# Desorption prefactor from detailed balance: limits and scaling

## 1. Premises and rate constant

- An ideal gas of atoms of mass $m$, at pressure $p$ and temperature $T$, faces a uniform surface with one site per area $a$.
- The adatoms are dilute and independent. The coverage, in atoms per site, is $\theta\ll1$.
- The adatoms stay thermalized with the substrate, so the rate constant $k_{\rm des}$ is the same in vacuum as under the gas.
- $S$ is the sticking probability on the empty surface, averaged over the thermal flux at $T$.
- The zero of energy is a ground-state gas atom at rest. The adatom ground state lies at $-D$, with $D\gg k_BT$.
- The partition functions $q_{\rm int}$ (gas, internal) and $q_{\rm ads}$ (one adatom, per site) count energy from their own ground states.

With $\lambda=h/\sqrt{2\pi mk_BT}$, the chemical potentials are

$$\mu_{\rm gas}=k_BT\ln\frac{p\lambda^3}{k_BT\,q_{\rm int}},\qquad \mu_{\rm ads}=-D+k_BT\ln\frac{\theta}{q_{\rm ads}}.$$

Equating them gives the equilibrium coverage, and the Maxwell distribution gives the incident flux:

$$\theta=\frac{p\lambda^3}{k_BT}\,\frac{q_{\rm ads}}{q_{\rm int}}\,e^{D/k_BT},\qquad J=\frac{p}{\sqrt{2\pi mk_BT}}=\frac{p\lambda}{h}.$$

Detailed balance per site reads $k_{\rm des}\theta=SaJ$. The pressure cancels:

$$k_{\rm des}=\nu\,e^{-D/k_BT},\qquad \nu=S\,a\,\frac{2\pi mk_BT}{h^2}\,\frac{k_BT}{h}\,\frac{q_{\rm int}}{q_{\rm ads}}.\tag{1}$$

## 2. Model and dimensionless groups

An Ag adatom on W(110) is modelled on a rigid square lattice of period $\ell=\sqrt a$, with lateral coordinates $X,Y$ and normal displacement $Z$:

$$V=-D_e+\tfrac12m(2\pi f_z)^2Z^2+\frac{E_b}{2}\left[2-\cos\frac{2\pi X}{\ell}-\cos\frac{2\pi Y}{\ell}\right].\tag{2}$$

Here $D_e$ is the well depth and $E_b$ the lateral barrier. Setting the lateral curvature at a minimum equal to $m(2\pi f_\parallel)^2$ gives $E_b=2maf_\parallel^2$. The adatom has electronic degeneracy $g_a$, and $g=q_{\rm int}/g_a$.

The mass is 107.87 amu. The parameters below are assumed, so all numerical results belong to the model.

| Parameter | Assumed value |
|---|---|
| Site area $a$ | 0.07 nm² |
| Well depth $D_e$ | 3 eV |
| Lateral frequency $f_\parallel$ | 1.5 THz |
| Normal frequency $f_z$ | 4 THz |
| $q_{\rm int}$ | 2 |
| $g_a$ | 1 |

They give $E_b$ = 0.352 eV.

The eight quantities $k_{\rm des}$, $m$, $a$, $k_BT$, $h$, $f_\parallel$, $f_z$, $D$ involve three dimensions. Buckingham's theorem leaves five groups:

$$\frac{hk_{\rm des}}{k_BT},\qquad \frac{a}{\lambda^2},\qquad x_\parallel=\frac{hf_\parallel}{k_BT},\qquad x_z=\frac{hf_z}{k_BT},\qquad \frac{D}{k_BT}.$$

Equation (1) relates them, with the pure numbers $S$ and $g$ as factors. It is the frequency $k_BT/h$ times $a/\lambda^2$, the lateral partition function of a free atom per site, times $Sq_{\rm int}/q_{\rm ads}$ and the Boltzmann factor. The corrugation adds no independent group:

$$b\equiv\frac{E_b}{2k_BT},\qquad 2\pi b=\frac{a}{\lambda^2}\,x_\parallel^2.$$

At the reference temperature of 1000 K, $k_BT/h$ = 2.08 × 10¹³ s⁻¹, $a/\lambda^2$ = 2480, $x_\parallel$ = 0.0720, $x_z$ = 0.192, $b$ = 2.04 and $D_e/k_BT$ = 34.8.

## 3. Temperature against the vibrational quanta

Take $E_b\gg k_BT$ and $E_b\gg hf_\parallel$, and replace each well by three harmonic modes $i$, two lateral and one normal. Then

$$q_{\rm ads}=g_a\prod_i(1-e^{-x_i})^{-1},\qquad D=D_e-E_0,\qquad E_0=\tfrac12\sum_ihf_i.$$

Define $T_v=h(f_\parallel^2f_z)^{1/3}/k_B$ and $\tau=T/T_v$, so that $\prod_ix_i=\tau^{-3}$. Equation (1) becomes

$$\nu=S\nu_*\tau^2\prod_i(1-e^{-x_i}),\qquad \nu_*=\frac{2\pi g\,ma\,(k_BT_v)^2}{h^3}.\tag{3}$$

The model has $E_0$ = 14.5 meV, $T_v$ = 99.8 K and $\nu_*$ = 1.03 × 10¹⁵ s⁻¹.

**Cold limit, all $x_i\gg1$.** Expanding the product,

$$\nu=S\nu_*\tau^2\Big[1-\sum_ie^{-x_i}+\dots\Big].$$

The leading term scales as $SmaT^2$ and contains no vibrational frequency.

**Hot limit, all $x_i\ll1$.** With $1-e^{-x}=x(1-x/2+\dots)$,

$$\nu=S\nu_0\Big[1-\tfrac12\sum_ix_i+\dots\Big],\qquad \nu_0=\frac{\nu_*}{\tau}=\frac{2\pi g\,ma\,f_\parallel^2f_z}{k_BT}.\tag{4}$$

Planck's constant drops out of $\nu_0$. The linear correction equals $-E_0/k_BT$, so it is removed by referring the rate to the well bottom. Define $\nu_e$ by $k_{\rm des}=\nu_e\,e^{-D_e/k_BT}$. Then

$$\nu_e=\nu\,e^{E_0/k_BT}=S\nu_0\prod_i\frac{\sinh(x_i/2)}{x_i/2}=S\nu_0\Big[1+\frac1{24}\sum_ix_i^2+\dots\Big].\tag{5}$$

At fixed $D_e$, the quantum correction to the rate is positive and of second order.

**Crossover.** The asymptotes $\tau^2$ and $1/\tau$ meet at $T=T_v$. At fixed $S$ and $g$,

$$\frac{d\ln\nu}{d\ln T}=2-\sum_i\frac{x_i}{e^{x_i}-1}.$$

The sum rises monotonically from 0 to 3 with temperature, so $\nu$ has a single maximum. It lies at 141 K, where $\nu/S$ = 2.44 × 10¹⁴ s⁻¹.

How closely do the two asymptotes describe the prefactor between the limits? The plot shows $\nu/S$ from (3) against temperature, at fixed $f_\parallel$ = 1.5 THz and $f_z$ = 4 THz, together with $\nu_*\tau^2$ and $\nu_0$. The full result stays below both, and its broad maximum lies a factor of 4.2 below the value $\nu_*$ at which they meet.

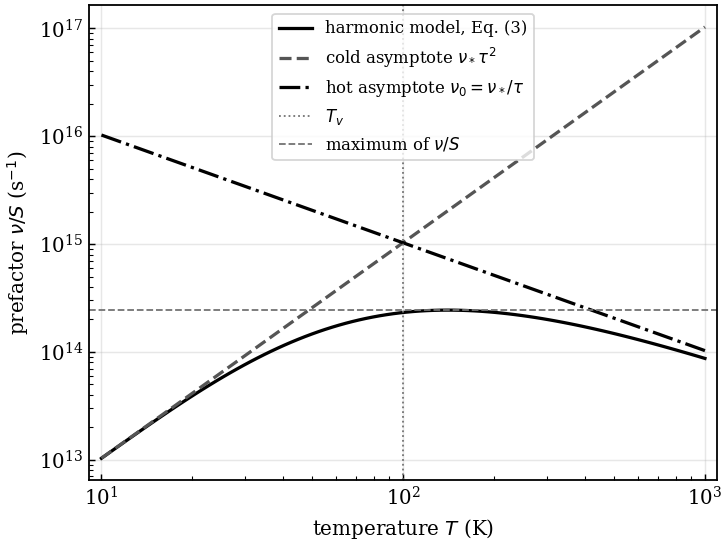

| $T$ (K) | $\nu/S$ from (3) (s⁻¹) | Cold asymptote $\nu_*\tau^2$ (s⁻¹) | Hot asymptote $\nu_0$ (s⁻¹) |
|---|---|---|---|
| 20 | 3.91 × 10¹³ | 4.13 × 10¹³ | 5.14 × 10¹⁵ |
| 100 | 2.32 × 10¹⁴ | 1.03 × 10¹⁵ | 1.03 × 10¹⁵ |
| 300 | 2.00 × 10¹⁴ | 9.29 × 10¹⁵ | 3.42 × 10¹⁴ |
| 1000 | 8.70 × 10¹³ | 1.03 × 10¹⁷ | 1.03 × 10¹⁴ |

**Mass.** At fixed potential, $S$ and $g$, the frequencies scale as $m^{-1/2}$ and $k_{\rm des}\propto m\prod_i\sinh(x_i/2)$. Hence

$$\frac{\partial\ln k_{\rm des}}{\partial\ln m}=1-\frac14\sum_ix_i\coth\frac{x_i}{2}.$$

For a heavy atom ($x_i\ll1$) this is $-\tfrac12-\tfrac1{24}\sum_ix_i^2$. For a light atom ($x_i\gg1$) it approaches $1-E_0/2k_BT$. At 1000 K the model gives -0.502.

## 4. Lateral corrugation

Equation (4) vanishes as $f_\parallel\to0$, but that limit violates its premise $E_b\gg k_BT$. Equation (1) still holds: for independent adatoms, localized or not, $q_{\rm ads}$ is the one-atom partition function divided by the number of sites.

Take classical motion, $x_i\ll1$ and $\lambda^2\ll a$, in the full potential (2). Each lateral coordinate contributes $\ell/\lambda$ times

$$\frac1{2\pi}\int_{-\pi}^{\pi}e^{-b(1-\cos\phi)}\,d\phi=e^{-b}I_0(b),$$

where $I_n$ is a modified Bessel function. The normal mode contributes $1/x_z$. Therefore

$$q_{\rm ads}\,e^{D/k_BT}=\frac{g_a}{x_z}\,\frac{a}{\lambda^2}\,\big[e^{-b}I_0(b)\big]^2e^{D_e/k_BT},$$

and (1) gives

$$\nu_e=Sgf_z\,F(b),\qquad F(b)=\frac{e^{2b}}{I_0(b)^2}.\tag{6}$$

**Weak corrugation, $b\ll1$.** From $I_0=1+b^2/4+\dots$,

$$F=1+2b+\tfrac32b^2+\dots$$

The prefactor tends to $Sgf_z$, independent of $a$. The term $2b=E_b/k_BT$ reflects the cell average of the corrugation, which lies $E_b$ above the well bottom.

**Strong corrugation, $b\gg1$.** Expand $1-\cos\phi=\phi^2/2-\phi^4/24+\dots$ and use the Gaussian average $\langle\phi^4\rangle=3/b^2$. This gives $e^{-b}I_0=(2\pi b)^{-1/2}[1+1/(8b)+\dots]$, so

$$F=2\pi b\Big[1-\frac1{4b}+\dots\Big].$$

Since $gf_z\,2\pi b=\nu_0$, the leading term reproduces (4). The cosine well is softer than its parabola, which raises the adatom partition function and lowers the prefactor.

**Crossover.** The asymptotes $1$ and $2\pi b$ meet at

$$T_c=\frac{\pi E_b}{k_B},\qquad\text{or, at fixed }T,\qquad f_\parallel=\sqrt{\frac{k_BT}{2\pi ma}}.$$

The model has $T_c$ = 1.28 × 10⁴ K. At 1000 K the crossover would require $f_\parallel$ = 0.419 THz, or $E_b$ = 27.4 meV.

The law $\nu_e/S\propto1/T$ holds for $hf_i\ll k_BT\ll E_b$. The two crossover temperatures of the lateral modes, $T_c$ and $hf_\parallel/k_B$, have the ratio

$$\frac{k_BT_c}{hf_\parallel}=\frac{2\pi maf_\parallel}{h},$$

which is 178 in the model.

**Flat surface.** For $E_b=0$ and a quantized normal mode, $a/\lambda^2$ cancels from (1):

$$\nu=Sg\,\frac{k_BT}{h}\,(1-e^{-x_z}).$$

This tends to $Sg\,k_BT/h$ for $x_z\gg1$ and to $Sgf_z(1-x_z/2)$ for $x_z\ll1$. The leading terms cross at $x_z=1$.

## 5. Sticking and internal states

The normal kinetic energy $E$ of the incident flux has the distribution $e^{-E/k_BT}/k_BT$. Assume a sticking probability $e^{-E/E_c}$, independent of substrate temperature, with an assumed $E_c$ = 1 eV. Then

$$S=\int_0^\infty e^{-E/E_c}\,e^{-E/k_BT}\,\frac{dE}{k_BT}=\frac1{1+\sigma},\qquad \sigma=\frac{k_BT}{E_c}.\tag{7}$$

- For $\sigma\ll1$, $S=1-\sigma+\dots$
- For $\sigma\gg1$, $S=\sigma^{-1}(1-\sigma^{-1}+\dots)$, which lowers the temperature exponent of the prefactor by one.
- The crossover is $\sigma=1$, at 1.16 × 10⁴ K in the model.

For a gas atom with levels of degeneracy $g_0$ and $g_1$ separated by $\Delta$, the prefactor is proportional to $q_{\rm int}=g_0+g_1e^{-\Delta/k_BT}$.

- For $k_BT\ll\Delta$, $q_{\rm int}\to g_0$, with relative correction $(g_1/g_0)e^{-\Delta/k_BT}$.
- For $k_BT\gg\Delta$, $q_{\rm int}=g_0+g_1-g_1\Delta/k_BT+\dots$

The crossover is at $k_BT\sim\Delta$. The model's constant $q_{\rm int}$ is the first limit.

## 6. Coverage

Allow at most one atom per site, with $c$ nearest neighbours and pair energy $w$. Define $u=e^{-w/k_BT}-1$ and the activity $\zeta=q_{\rm ads}e^{(\mu+D)/k_BT}$. Counting single atoms and pairs on $N$ sites gives the grand partition function

$$\Xi=1+N\zeta+\tfrac12N(N-1+cu)\zeta^2+\dots$$

Thus $N^{-1}\ln\Xi=\zeta+\tfrac12(cu-1)\zeta^2+\dots$ and $\theta=\zeta+(cu-1)\zeta^2+\dots$

Assume the sticking probability is $S(1-\theta)$. Since $SaJ=k_{\rm des}\zeta$, detailed balance gives the rate per adatom

$$\frac{k(\theta)}{k_{\rm des}}=\frac{(1-\theta)\zeta}{\theta}=1-cu\,\theta+O(\theta^2).\tag{8}$$

- For $|w|\ll k_BT$, the correction is $c\theta w/k_BT$.
- For strong repulsion, it saturates at $+c\theta$.
- For strong attraction, it grows as $-c\theta e^{|w|/k_BT}$.

The dilute law therefore requires $\theta\ll\theta_\times=1/(c|u|)$ as well as $\theta\ll1$. With $c=4$ and an assumed attraction $|w|$ = 0.1 eV, $\theta_\times$ = 0.114 at 1000 K.

## 7. Binding energy, Arrhenius parameters and heating rate

Define the local Arrhenius parameters by $E_A=k_BT^2\,d\ln k_{\rm des}/dT$ and $k_{\rm des}=Ae^{-E_A/k_BT}$. With $n=d\ln\nu_e/d\ln T$,

$$E_A=D_e+nk_BT,\qquad A=\nu_e\,e^n.$$

Equations (6) and (7) give

$$n=-2b\left[1-\frac{I_1(b)}{I_0(b)}\right]-\frac{\sigma}{1+\sigma}.\tag{9}$$

The first term tends to $-2b$ for small $b$ and to $-1-1/(4b)$ for large $b$.

Heat the surface in vacuum at a constant rate $r=dT/dt$, starting below the desorption peak. With $d\theta/dt=-k_{\rm des}\theta$, the flux $k_{\rm des}\theta$ peaks at the temperature $T_p$ where

$$k_{\rm des}=\frac{rE_A}{k_BT_p^2}.\tag{10}$$

In the classical harmonic regime with $S=1$, $\nu_e=C/T$ and $n=-1$, where $C=2\pi gmaf_\parallel^2f_z/k_B$. Put $y=D_e/k_BT_p$. Equation (10) becomes $(y-1)e^y=C/r$, so

$$y=1+W_0(\Lambda),\qquad \Lambda=\frac{C}{e\,r},\tag{11}$$

with $W_0$ the principal Lambert function. Since $\Lambda$ does not contain $D_e$, the peak temperature is proportional to the well depth in this regime.

**Slow heating, $\Lambda\gg1$.** Iterating $W_0=L-\ln W_0$ with $L=\ln\Lambda$ gives

$$y=1+L-\ln L+\frac{\ln L}{L}+\dots$$

**Fast heating, $\Lambda\ll1$.** Here $y=1+\Lambda+\dots$ Both this limit and the crossover $\Lambda\sim1$ violate the premise $D\gg k_BT$, which thus confines (11) to slow heating.

Differentiating (11) gives $dy/d\ln\Lambda=(y-1)/y$, and therefore

$$\frac{d\ln T_p}{d\ln r}=\frac{y-1}{y^2}.$$

For $r$ = 1 K/s the model has $\Lambda$ = 3.78 × 10¹⁶, $y$ = 35.6 and $T_p$ = 977 K, with a logarithmic slope of 0.0273. At fixed $T_p$ and $r$, a tenfold larger $C$ raises the inferred $D_e$ by $k_BT_p(1-1/y)\ln10$ to first order in $\ln C$, which is 0.188 eV.

## 8. Where the model lies

At 1000 K the model has $T_v<T<T_c$, and the reference prefactor is $\nu_0$ = 1.03 × 10¹⁴ s⁻¹. Each effect, taken separately, multiplies it by the following factor.

| Effect | Full factor | Value | Leading expansion | Value |
|---|---|---|---|---|
| Quantized harmonic modes | $\prod_i\sinh(x_i/2)/(x_i/2)$ | 1.0020 | $1+\sum_ix_i^2/24$ | 1.0020 |
| Classical cosine corrugation | $F/2\pi b$ | 0.840 | $1-1/(4b)$ | 0.878 |
| Sticking | $1/(1+\sigma)$ | 0.921 | $1-\sigma$ | 0.914 |

Corrugation gives the largest correction and quantization the smallest.

The classical rate from (6) and (7) has $\nu_e$ = 7.94 × 10¹³ s⁻¹ and $k_{\rm des}$ = 0.0603 s⁻¹ at this temperature. Equation (9) gives $n$ = −1.29, so $E_A$ = 2.89 eV and $A$ = 2.20 × 10¹³ s⁻¹.

Solving (10) with this rate moves the peak from 977 K to 984 K. The peak lies above $T_v$ and below $T_c$, on the classical, localized side of both crossovers.